# Kondo exchange from the Anderson model

A localised orbital that holds one electron carries a spin 1/2. If electrons can hop between this orbital and a band, the localised spin becomes coupled to the spin of the band electrons, although the hopping itself conserves spin. We derive the coupling with the Schrieffer–Wolff transformation, a canonical transformation that removes the hopping to first order. At each **Predict** prompt, work out your answer before reading on.

## 1. The model and its premises

The operator $c^\dagger_{k\sigma}$ creates an electron of spin $\sigma=\uparrow,\downarrow$ in one of $N$ band orbitals, and $d^\dagger_\sigma$ creates one in the impurity orbital. They obey

$$\{c_{k\sigma},c^\dagger_{k'\sigma'}\}=\delta_{kk'}\delta_{\sigma\sigma'},\qquad \{d_\sigma,d^\dagger_{\sigma'}\}=\delta_{\sigma\sigma'},$$

and all other anticommutators vanish. We write $n_\sigma=d^\dagger_\sigma d_\sigma$ and $n_d=n_\uparrow+n_\downarrow$, and $\bar\sigma$ is the spin opposite to $\sigma$. One-electron energies are measured from the Fermi level, and spins are in units of $\hbar$.

The Anderson Hamiltonian is $H=H_0+H_1$, with

$$H_0=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}+\epsilon_d n_d+U n_\uparrow n_\downarrow, \tag{1}$$

$$H_1=\frac{V}{\sqrt N}\sum_{k\sigma}\left(c^\dagger_{k\sigma}d_\sigma+d^\dagger_\sigma c_{k\sigma}\right). \tag{2}$$

Here $\epsilon_d$ is the impurity level and $U$ is the repulsion between two electrons in it. The combination

$$c_\sigma=\frac{1}{\sqrt N}\sum_k c_{k\sigma}$$

satisfies $\{c_\sigma,c^\dagger_\sigma\}=1$ and describes the band orbital at the impurity site. The hybridisation $V$ is therefore the hopping energy between two normalised orbitals.

> **Predict.** Set $V=0$ and put one electron on the impurity. What does it cost to move that electron to the Fermi level? What does it cost to bring a second electron from the Fermi level to the impurity?

The empty, singly occupied and doubly occupied impurity have energies $0$, $\epsilon_d$ and $2\epsilon_d+U$. The two costs are therefore

$$a=-\epsilon_d,\qquad b=\epsilon_d+U,\qquad a+b=U.$$

If the electron goes to or comes from band orbital $k$, they become

$$a_k=a+\epsilon_k,\qquad b_k=b-\epsilon_k. \tag{3}$$

With $\Delta=\min(a,b)$, our premises are these:

1. There is one impurity orbital, and $V$ is real, nonzero and independent of $k$ and $\sigma$.
2. The levels satisfy $\epsilon_d<0<\epsilon_d+U$. Both $a$ and $b$ are then positive, so single occupation has the lowest energy at $V=0$.
3. The band energies satisfy $|\epsilon_k|\le D<\Delta$, and the hybridisation is weak: $\lambda=|V|/(\Delta-D)\ll1$.
4. For the local form of the result, from Section 8 on, the band is narrow compared with the two costs: $r=D/(\Delta-D)\ll1$.

Premise 3 gives $a_k,b_k\ge\Delta-D>0$, so these energies can serve as denominators.

## 2. Splitting the hopping by energy

We look for pieces of $H_1$ that change the unperturbed energy by a definite amount.

> **Predict.** Does $c^\dagger_{k\sigma}d_\sigma$ change the eigenvalue of $H_0$ by a fixed amount? If not, what else do you need to know about the state?

The anticommutation rules give $[n_\sigma,d_\sigma]=-d_\sigma$ and $[n_{\bar\sigma},d_\sigma]=0$. Hence

$$[H_0,d_\sigma]=-(\epsilon_d+Un_{\bar\sigma})d_\sigma,\qquad [H_0,c^\dagger_{k\sigma}]=\epsilon_k c^\dagger_{k\sigma}.$$

By the product rule for commutators,

$$[H_0,c^\dagger_{k\sigma}d_\sigma]=(\epsilon_k-\epsilon_d-Un_{\bar\sigma})\,c^\dagger_{k\sigma}d_\sigma .$$

The energy change depends on whether the opposite spin is present. We separate the two cases by inserting $1=(1-n_{\bar\sigma})+n_{\bar\sigma}$ and defining

$$X_{k\sigma}=(1-n_{\bar\sigma})\,c^\dagger_{k\sigma}d_\sigma,\qquad Y_{k\sigma}=n_{\bar\sigma}\,c^\dagger_{k\sigma}d_\sigma. \tag{4}$$

The operator $X$ takes $n_d$ from 1 to 0, and $Y$ takes it from 2 to 1. Their adjoints make the reverse changes. Each of the four gives zero on a state with any other initial $n_d$.

The factor $n_{\bar\sigma}$ commutes with $H_0$ and with $c^\dagger_{k\sigma}d_\sigma$, and it obeys $n_{\bar\sigma}^2=n_{\bar\sigma}$. In the energy change it can thus be replaced by 0 for $X$ and by 1 for $Y$:

$$[H_0,X_{k\sigma}]=a_kX_{k\sigma},\qquad [H_0,Y_{k\sigma}]=-b_kY_{k\sigma}. \tag{5}$$

Taking adjoints reverses the signs, so that $[H_0,X^\dagger_{k\sigma}]=-a_kX^\dagger_{k\sigma}$ and $[H_0,Y^\dagger_{k\sigma}]=b_kY^\dagger_{k\sigma}$. In terms of these operators the hybridisation is

$$H_1=\frac{V}{\sqrt N}\sum_{k\sigma}\left(X_{k\sigma}+X^\dagger_{k\sigma}+Y_{k\sigma}+Y^\dagger_{k\sigma}\right). \tag{6}$$

## 3. The canonical transformation

Let $A$ be anti-Hermitian, $A^\dagger=-A$, and of first order in $V$. Then $e^A$ is unitary. Conjugation with it preserves the anticommutators, and $\tilde H=e^AHe^{-A}$ has the same spectrum as $H$. The Baker–Campbell–Hausdorff expansion reads

$$\tilde H=H+[A,H]+\tfrac12[A,[A,H]]+\dots$$

> **Predict.** Which condition on $A$ removes the terms of first order in $V$? Once it holds, what is the coefficient of $[A,H_1]$?

The first-order terms are $H_1+[A,H_0]$. They cancel if

$$[H_0,A]=H_1. \tag{7}$$

At second order there are two terms, $[A,H_1]$ and $\tfrac12[A,[A,H_0]]$. By (7) the latter equals $-\tfrac12[A,H_1]$, so the coefficient is $1/2$.

The same cancellation works at each order. Write $C_m$ for the $m$-fold commutator of $A$ with $H_1$, so that $C_1=[A,H_1]$ and $C_{m+1}=[A,C_m]$. The expansion of $H_1$ contributes $C_m/m!$ and that of $H_0$ contributes $-C_m/(m+1)!$. Their sum gives

$$\tilde H=H_0+\tfrac12[A,H_1]+R,\qquad R=\sum_{m\ge2}\frac{m}{(m+1)!}\,C_m. \tag{8}$$

> **Predict.** Use (5) and (6) to solve (7). Watch the sign of each of the four terms.

Commuting with $H_0$ multiplies each term of (6) by its energy change. We therefore divide each term by that change:

$$A=\frac{V}{\sqrt N}\sum_{k\sigma}\left[\frac{X_{k\sigma}-X^\dagger_{k\sigma}}{a_k}-\frac{Y_{k\sigma}-Y^\dagger_{k\sigma}}{b_k}\right]. \tag{9}$$

Each numerator is an operator minus its adjoint, and the denominators are real, so $A$ is anti-Hermitian. Applying (5) to (9) returns (6), as required.

## 4. The expansion parameter

> **Predict.** The generator contains a sum over $N$ orbitals. Does its size grow with $N$?

Collect the band operators in (9) into

$$f_\sigma=\frac1{\sqrt N}\sum_k\frac{c_{k\sigma}}{a_k},\qquad g_\sigma=\frac1{\sqrt N}\sum_k\frac{c_{k\sigma}}{b_k}.$$

The generator becomes

$$A=V\sum_\sigma\left[(1-n_{\bar\sigma})(f^\dagger_\sigma d_\sigma-d^\dagger_\sigma f_\sigma)-n_{\bar\sigma}(g^\dagger_\sigma d_\sigma-d^\dagger_\sigma g_\sigma)\right].$$

Since $\{f_\sigma,f^\dagger_\sigma\}=N^{-1}\sum_k a_k^{-2}$, the operator $f_\sigma$ is a normalised fermion operator times a number no larger than $1/(\Delta-D)$. The same holds for $g_\sigma$.

For a normalised mode $f$, the operator $f^\dagger d-d^\dagger f$ gives zero when both modes are empty or both are filled. It interchanges the other two states up to a sign, so its operator norm is 1. For a given $\sigma$, the two terms of $A$ act within the orthogonal subspaces $n_{\bar\sigma}=0$ and $n_{\bar\sigma}=1$, so the norm of their sum is the larger of their norms. Adding the two spins gives $\|A\|\le2\lambda$, and the same reasoning gives $\|H_1\|\le2|V|$.

A commutator with $A$ multiplies a norm by at most $2\|A\|\le4\lambda$. The second-order term of (8) is thus bounded by $4|V|\lambda$, and the remainder by

$$\|R\|\le2|V|\sum_{m\ge2}\frac{m\,(4\lambda)^m}{(m+1)!}=\frac{32}{3}|V|\lambda^2\,[1+O(\lambda)].$$

None of these bounds depends on $N$. The remainder starts one power of $\lambda$ beyond the second-order term, and under premise 3 we drop it.

## 5. Restricting to one impurity electron

Let $P$ project onto the states with $n_d=1$, whatever the state of the band.

> **Predict.** Can $[A,H_1]$ take a state out of this subspace?

It cannot. Each of $A$ and $H_1$ changes $n_d$ by $\pm1$, so their product changes it by $0$ or $\pm2$. Starting from $n_d=1$, a change of $\pm2$ would give 3 or $-1$, and neither exists. Through second order the subspace is therefore closed. The third-order term $C_2$ changes $n_d$ by an odd number, so $PC_2P=0$, and the next term within the subspace is of fourth order in $V$.

We need $H_2=\tfrac12P[A,H_1]P$. On a singly occupied state $X^\dagger$ and $Y$ give zero, which leaves

$$H_1P=\frac V{\sqrt N}\sum_{k\sigma}\left(X_{k\sigma}+Y^\dagger_{k\sigma}\right)P,$$

$$AP=\frac V{\sqrt N}\sum_{k\sigma}\left(\frac{X_{k\sigma}}{a_k}+\frac{Y^\dagger_{k\sigma}}{b_k}\right)P.$$

The products with $P$ on the left follow from $PH_1=(H_1P)^\dagger$ and $PA=-(AP)^\dagger$.

> **Predict.** Multiply these expressions. Which pairs of operators survive, and through which impurity states do they pass?

After $X$ the impurity is empty, and $X^\dagger$ restores single occupation. After $Y^\dagger$ it is doubly occupied, and $Y$ restores single occupation. The mixed products vanish. With sums over $k,k',\sigma,\sigma'$,

$$PAH_1P=-\frac{V^2}{N}\sum P\left(\frac{X^\dagger_{k'\sigma'}X_{k\sigma}}{a_{k'}}+\frac{Y_{k\sigma}Y^\dagger_{k'\sigma'}}{b_k}\right)P,$$

$$PH_1AP=\frac{V^2}{N}\sum P\left(\frac{X^\dagger_{k'\sigma'}X_{k\sigma}}{a_k}+\frac{Y_{k\sigma}Y^\dagger_{k'\sigma'}}{b_{k'}}\right)P.$$

Half the difference is

$$H_2=-\frac1N\sum P\left(\alpha_{kk'}X^\dagger_{k'\sigma'}X_{k\sigma}+\beta_{kk'}Y_{k\sigma}Y^\dagger_{k'\sigma'}\right)P, \tag{10}$$

where

$$\alpha_{kk'}=\frac{V^2}{2}\left(\frac1{a_k}+\frac1{a_{k'}}\right),\qquad \beta_{kk'}=\frac{V^2}{2}\left(\frac1{b_k}+\frac1{b_{k'}}\right). \tag{11}$$

Both coefficients are positive. The first belongs to the path through the empty impurity, and the second to the path through the doubly occupied impurity.

## 6. Reordering the fermion operators

From here on all operators act within the subspace $n_d=1$, and we omit $P$. The occupation factors in (4) can then be replaced by 1. In $X_{k\sigma}$, the operator $d_\sigma$ leaves the impurity empty, so $1-n_{\bar\sigma}=1$. In $Y^\dagger_{k\sigma}$, the operator $d^\dagger_\sigma$ gives zero unless the electron already present has spin $\bar\sigma$, so $n_{\bar\sigma}=1$.

> **Predict.** Bring both products in (10) to the order $d^\dagger d\,c^\dagger c$. Do the two paths add or cancel in the term that can flip the impurity spin?

A pair of band operators commutes with an impurity operator, because the move involves two anticommutations. For the path through the empty impurity,

$$X^\dagger_{k'\sigma'}X_{k\sigma}=d^\dagger_{\sigma'}c_{k'\sigma'}c^\dagger_{k\sigma}d_\sigma=d^\dagger_{\sigma'}d_\sigma\left(\delta_{kk'}\delta_{\sigma\sigma'}-c^\dagger_{k\sigma}c_{k'\sigma'}\right).$$

For the path through the doubly occupied impurity,

$$Y_{k\sigma}Y^\dagger_{k'\sigma'}=c^\dagger_{k\sigma}d_\sigma d^\dagger_{\sigma'}c_{k'\sigma'}=\left(\delta_{\sigma\sigma'}-d^\dagger_{\sigma'}d_\sigma\right)c^\dagger_{k\sigma}c_{k'\sigma'}.$$

The four-operator term has a minus sign in both lines, so the two paths add. In the first line the sign comes from exchanging band operators, and in the second from exchanging impurity operators.

Define

$$Q_{kk'}=\sum_{\sigma\sigma'}d^\dagger_{\sigma'}d_\sigma\,c^\dagger_{k\sigma}c_{k'\sigma'},\qquad \rho_{kk'}=\sum_\sigma c^\dagger_{k\sigma}c_{k'\sigma}.$$

The operator $Q_{kk'}$ scatters a band electron from $k'$ to $k$ and swaps its spin with that of the impurity. The operator $\rho_{kk'}$ scatters it without touching either spin. Substitution into (10) gives

$$H_2=E_0+\frac1N\sum_{kk'}\left[(\alpha_{kk'}+\beta_{kk'})\,Q_{kk'}-\beta_{kk'}\,\rho_{kk'}\right]. \tag{12}$$

The constant comes from the term with $\delta_{kk'}\delta_{\sigma\sigma'}$, on using $n_d=1$:

$$E_0=-\frac1N\sum_k\alpha_{kk}=-\frac{V^2}{N}\sum_k\frac1{a_k}.$$

## 7. From a spin swap to a scalar product

Let $\boldsymbol\tau$ be the vector of Pauli matrices, and define

$$\mathbf S=\frac12\sum_{\mu\nu}d^\dagger_\mu\boldsymbol\tau_{\mu\nu}d_\nu,\qquad \mathbf s_{kk'}=\frac12\sum_{\sigma\sigma'}c^\dagger_{k\sigma}\boldsymbol\tau_{\sigma\sigma'}c_{k'\sigma'}.$$

For $n_d=1$ the operator $\mathbf S$ is a spin 1/2.

> **Predict.** Express $Q_{kk'}$ through $\mathbf S\cdot\mathbf s_{kk'}$. Is there a part left over that does not depend on spin?

The completeness relation of the Pauli matrices is

$$\boldsymbol\tau_{\mu\nu}\cdot\boldsymbol\tau_{\sigma\sigma'}=2\delta_{\mu\sigma'}\delta_{\nu\sigma}-\delta_{\mu\nu}\delta_{\sigma\sigma'}.$$

Inserted in the scalar product, its first term produces $Q_{kk'}$ and its second produces $n_d\rho_{kk'}$:

$$\mathbf S\cdot\mathbf s_{kk'}=\tfrac12Q_{kk'}-\tfrac14n_d\,\rho_{kk'}.$$

With $n_d=1$ this gives $Q_{kk'}=2\,\mathbf S\cdot\mathbf s_{kk'}+\tfrac12\rho_{kk'}$, so there is a spin-independent part. In (12) the coefficient of $\rho_{kk'}$ becomes $\tfrac12(\alpha_{kk'}+\beta_{kk'})-\beta_{kk'}$, and we obtain

$$H_2=E_0+\frac1N\sum_{kk'}\left[J_{kk'}\,\mathbf S\cdot\mathbf s_{kk'}+W_{kk'}\,\rho_{kk'}\right], \tag{13}$$

$$J_{kk'}=2(\alpha_{kk'}+\beta_{kk'}),\qquad W_{kk'}=\tfrac12(\alpha_{kk'}-\beta_{kk'}). \tag{14}$$

The two paths add in the exchange $J_{kk'}$ and subtract in the potential scattering $W_{kk'}$. Equations (13) and (14) rest on premises 1 to 3.

## 8. The Kondo Hamiltonian

We now use premise 4 to remove the dependence on $k$ and $k'$. From (3),

$$\left|\frac1{a_k}-\frac1a\right|=\frac{|\epsilon_k|}{a\,a_k}\le\frac ra,\qquad \left|\frac1{b_k}-\frac1b\right|\le\frac rb.$$

Thus $\alpha_{kk'}$ and $\beta_{kk'}$ differ from their Fermi-level values $V^2/a$ and $V^2/b$ by a fraction of at most $r$. If $J$ and $W$ denote the Fermi-level values of (14), it follows that

$$|J_{kk'}-J|\le rJ,\qquad |W_{kk'}-W|\le\tfrac14rJ. \tag{15}$$

> **Predict.** Replace $J_{kk'}$ and $W_{kk'}$ by $J$ and $W$. Which band orbital is left in the interaction?

The sums over $k$ and $k'$ factorise, and each takes one factor $1/\sqrt N$. They turn into $c^\dagger_\sigma$ and $c_\sigma$, the operators of the band orbital at the impurity site. Its spin and its occupation are

$$\mathbf s=\sum_{\sigma\sigma'}c^\dagger_\sigma\frac{\boldsymbol\tau_{\sigma\sigma'}}{2}c_{\sigma'},\qquad n_c=\sum_\sigma c^\dagger_\sigma c_\sigma.$$

Within the subspace $n_d=1$, the impurity part of $H_0$ is the constant $\epsilon_d$. To second order in $V$ and leading order in $r$, the effective Hamiltonian is therefore the **Kondo Hamiltonian**

$$H_{\rm K}=\epsilon_d+E_0+\sum_{k\sigma}\epsilon_kc^\dagger_{k\sigma}c_{k\sigma}+J\,\mathbf S\cdot\mathbf s+W n_c, \tag{16}$$

with

$$\boxed{J=V^2\left[\frac2{\epsilon_d+U}-\frac2{\epsilon_d}\right],\qquad W=-\frac{V^2}{2}\left[\frac1{\epsilon_d}+\frac1{\epsilon_d+U}\right].} \tag{17}$$

Premise 2 makes $J=V^2(2/a+2/b)$ positive. When the local band orbital holds one electron, the total spin $S_{\rm t}$ of the pair is 0 or 1, and

$$\mathbf S\cdot\mathbf s=\tfrac12\left[S_{\rm t}(S_{\rm t}+1)-\tfrac32\right].$$

This equals $-3/4$ in the singlet and $1/4$ in the triplet. The exchange term favours the singlet, so the coupling is antiferromagnetic. When the local orbital is empty or doubly occupied, $\mathbf s$ gives zero.

> **Predict.** Move $\epsilon_d$ at fixed $U$ and $V$. Where does $W$ vanish, and is $J$ largest or smallest there?

Introduce the asymmetry $\eta=(b-a)/U=1+2\epsilon_d/U$, which lies between $-1$ and $1$ by premise 2. Then $a=U(1-\eta)/2$ and $b=U(1+\eta)/2$, so

$$J=\frac{2UV^2}{ab}=\frac{8}{1-\eta^2}\,\frac{V^2}{U},\qquad W=\frac{V^2(b-a)}{2ab}=\frac{\eta J}{4}. \tag{18}$$

At the symmetric point $\epsilon_d=-U/2$ we have $\eta=0$, and

$$\boxed{J=\frac{8}{U}\,V^2,\qquad W=0.} \tag{19}$$

The two paths have equal costs there, and their contributions to $W$ cancel. By (18), this is where $J$ is smallest. The same equation shows that $|W|<J/4$ throughout the range of premise 2.

## 9. A check by direct diagonalisation

Take a band of one orbital at the Fermi level, so that $N=1$ and $D=0$. The Anderson model then splits into small matrices, which we can compare with (16). In this section and in the table below, energies are measured from $\epsilon_d$.

> **Predict.** Here $E_0=-V^2/a$. Use (16) to find the levels with $n_c=0$, 1 and 2.

For $n_c=0$ there is a doublet at $E_0=-V^2/a$. For $n_c=2$ there is a doublet at $E_0+2W=-V^2/b$. For $n_c=1$ the triplet lies at

$$E_0+W+\frac J4=-\frac{V^2}{a}+\frac{V^2}{2}\left(\frac1a-\frac1b\right)+\frac{V^2}{2}\left(\frac1a+\frac1b\right)=0,$$

and the singlet lies lower by $J$, at $-J$.

Now return to (1) and (2). With one electron of given spin, the two states have energies $0$ and $a$ and are coupled by $V$. With three electrons they have energies $0$ and $b$, and the coupling again has magnitude $|V|$. The lower eigenvalues are

$$E^{(1)}=\tfrac12\left(a-\sqrt{a^2+4V^2}\right),\qquad E^{(3)}=\tfrac12\left(b-\sqrt{b^2+4V^2}\right). \tag{20}$$

To second order these are $-V^2/a$ and $-V^2/b$, which confirms $E_0$ and $W$.

> **Predict.** With two electrons, one in each orbital, which spin states can hop?

Let $|0\rangle$ be the vacuum, and consider

$$|\pm\rangle=\tfrac1{\sqrt2}\left(c^\dagger_\uparrow d^\dagger_\downarrow\pm c^\dagger_\downarrow d^\dagger_\uparrow\right)|0\rangle.$$

The hopping replaces $d^\dagger_\sigma$ by $c^\dagger_\sigma$, or the reverse, in place. Because $c^\dagger_\downarrow c^\dagger_\uparrow=-c^\dagger_\uparrow c^\dagger_\downarrow$, and likewise for $d$, the two terms cancel for the triplet state $|+\rangle$ and add for the singlet $|-\rangle$:

$$H_1|+\rangle=0,\qquad H_1|-\rangle=\sqrt2\,V\left(c^\dagger_\uparrow c^\dagger_\downarrow+d^\dagger_\uparrow d^\dagger_\downarrow\right)|0\rangle.$$

The Pauli principle also blocks the hopping in the two triplet states with parallel spins, so the triplet stays at zero. In the basis $|-\rangle$, $c^\dagger_\uparrow c^\dagger_\downarrow|0\rangle$, $d^\dagger_\uparrow d^\dagger_\downarrow|0\rangle$, the singlet Hamiltonian is

$$\begin{pmatrix}0&\sqrt2V&\sqrt2V\\ \sqrt2V&a&0\\ \sqrt2V&0&b\end{pmatrix}.$$

Seek an eigenvector $(1,x,y)$ with eigenvalue $-\delta$. The second and third rows give $x=-\sqrt2V/(a+\delta)$ and $y=-\sqrt2V/(b+\delta)$. The first row then requires

$$\delta=V^2\left(\frac2{a+\delta}+\frac2{b+\delta}\right). \tag{21}$$

As $\delta$ increases from zero, the left side rises from zero and the right side falls from $J$. There is thus one positive root, and it is smaller than $J$. Expanding the right side to first order in $\delta$ and inserting $\delta=J$ there gives

$$\delta=J\left[1-V^2\left(\frac2{a^2}+\frac2{b^2}\right)\right]+O(V^6). \tag{22}$$

The singlet–triplet splitting equals $J$ at second order, which confirms both the sign and the factor 2 in (17).

## 10. Numerical illustration: an impurity in a narrow-band metal

Consider a model metal line whose conduction states form a narrow band of half-width $D$, with a magnetic impurity described by the single orbital of Section 1. All four parameters are assumed: $\epsilon_d=$ −2 eV, $U=$ 5 eV, $V=$ 0.15 eV and $D=$ 0.2 eV. The results belong to this generic narrow-band model.

The two costs are $a=$ 2.0 eV and $b=$ 3.0 eV. Both are positive and exceed $D$. The expansion parameters of premises 3 and 4 are $\lambda=$ 0.083 and $r=$ 0.11.

> **Predict.** Which path contributes more to $J$, and what is the sign of $W$?

Emptying the impurity costs less than filling it, so that path contributes more and $W$ is positive. The contributions are $(2/a)V^2=$ 22.5 meV and $(2/b)V^2=$ 15 meV. Equation (17) gives $J=$ 37.5 meV and $W=$ 1.875 meV, in agreement with (18) for $\eta=$ 0.20.

Equation (14) gives $J_{kk}=$ 39.1 meV at the lower band edge and 36.5 meV at the upper edge. Both differ from $J$ by less than the bound $rJ=$ 4.2 meV of (15).

Collapsing the band to one orbital, with the same $\epsilon_d$, $U$ and $V$, allows the comparison of Section 9:

| Level | Kondo Hamiltonian (meV) | Anderson model, from Section 9 (meV) |
|---|---|---|
| Two electrons, singlet | -37.50 | -36.91 |
| One electron, doublet | -11.25 | -11.19 |
| Three electrons, doublet | -7.50 | -7.48 |
| Two electrons, triplet | 0 | 0 |

The splitting $\delta$ from (21) lies 1.57 percent below $J$. The fourth-order term in (22) predicts 1.62 percent.

Finally, move the level to the symmetric point $\epsilon_d=$ −2.5 eV at the same $U$ and $V$. By (19) the potential scattering $W$ vanishes, and the antiferromagnetic exchange of the model falls to its minimum, $J=$ 36 meV.

The exchange $J$ of (17) is compared in the figure with the exact singlet–triplet splitting $\delta$ of the one-orbital band, as $\epsilon_d$ moves at fixed $U=$ 5 eV and $V=$ 0.15 eV. Both are smallest at the symmetric point $\epsilon_d=$ −2.5 eV, where the potential scattering $W$, also shown, changes sign. The splitting stays below $J$, and the two separate towards either end, where one of the costs $a$ and $b$ is no longer large compared with $V$.

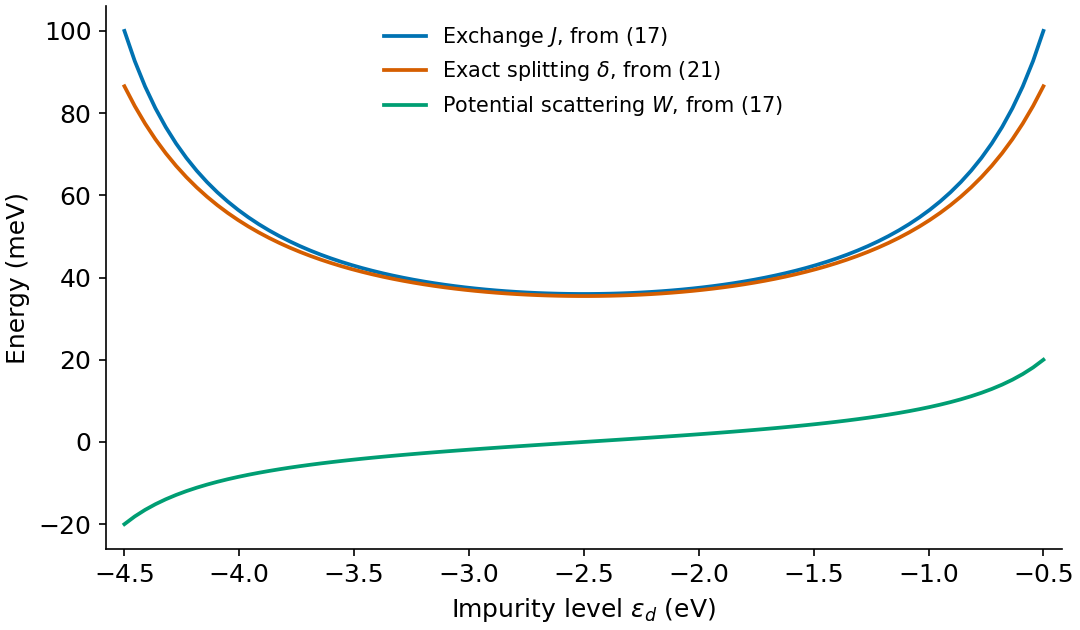

